# Remark on the pulse time for deeper vias

The manuscript concludes that coating vias 80 µm deep instead of 40 µm, at the same 2 µm diameter, requires a precursor pulse longer by the factor at the upper dot on the vertical line in panel (b). The figure, calculated for atomic layer deposition of TaN with molecules diffusing from wall to wall, supports a narrower statement. It concerns exposure, which is pressure multiplied by time.

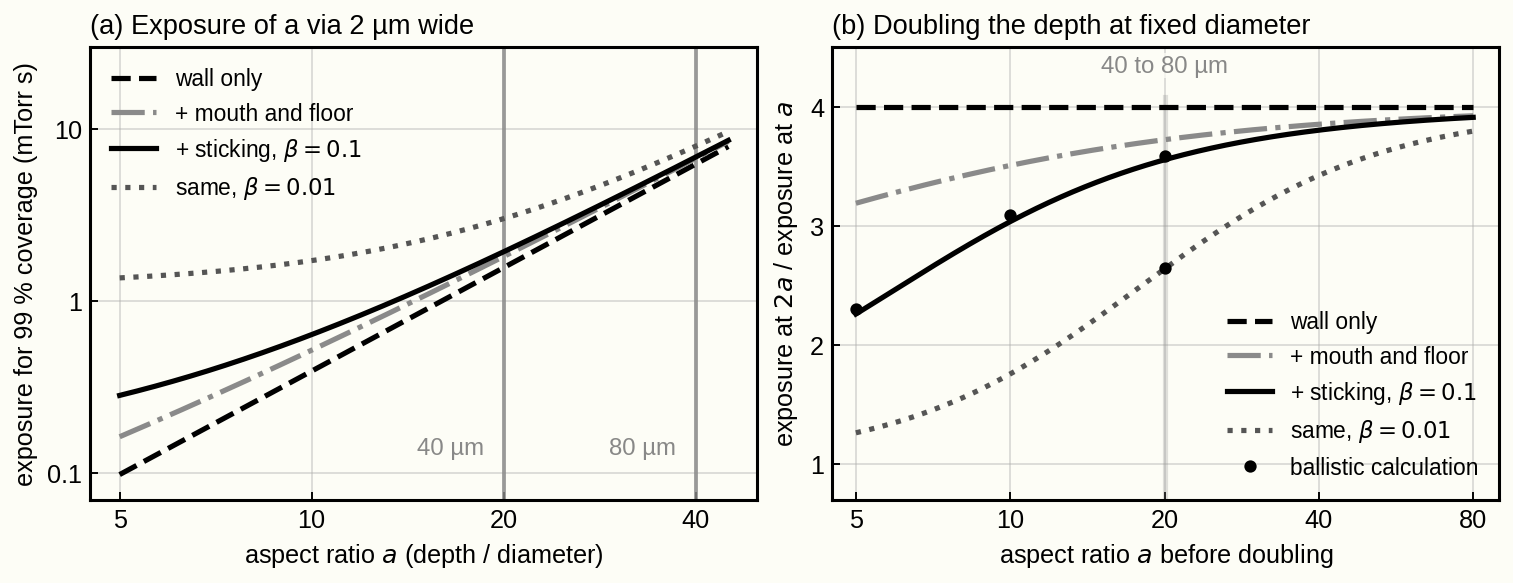

The dashed line in (a) contains only the filling of the side wall. Twice the depth means twice the wall, supplied on average at half the rate, hence the flat line in (b). The dash-dotted curve adds the mouth and floor, whose cost grows more slowly than the square of the depth, so the factor drops.

The solid and dotted curves add sticking: $\beta$ is the probability that a molecule hitting a bare site stays there. At aspect ratio 20 in (a), these two curves lie about $3.0-1.9=1.1$ mTorr s apart. The gap at 40 is the same, although the logarithmic axis squeezes it. Adding one fixed amount to both exposures lowers their ratio, and this takes the reader from the upper dot in (b) to the lower one.

The dots come from a calculation without the diffusion approximation. They support the transport model, but they take $\beta$ as given and cannot select between the two values.

Two things are therefore needed:

1. **A value of $\beta$ for this process**, for example from coverage against exposure on a flat wafer.
2. **The precursor pressure at the via mouth during the pulse.** Only if it is constant, and equal for both depths, does the exposure ratio become a time ratio. If delivery limits the whole step and all precursor is used, time follows the number of molecules taken up. For vias on a 20 µm square grid, flat surface included, that number grows only 1.39 times.

Without both, the conclusion should be restated as an exposure ratio for an assumed $\beta$.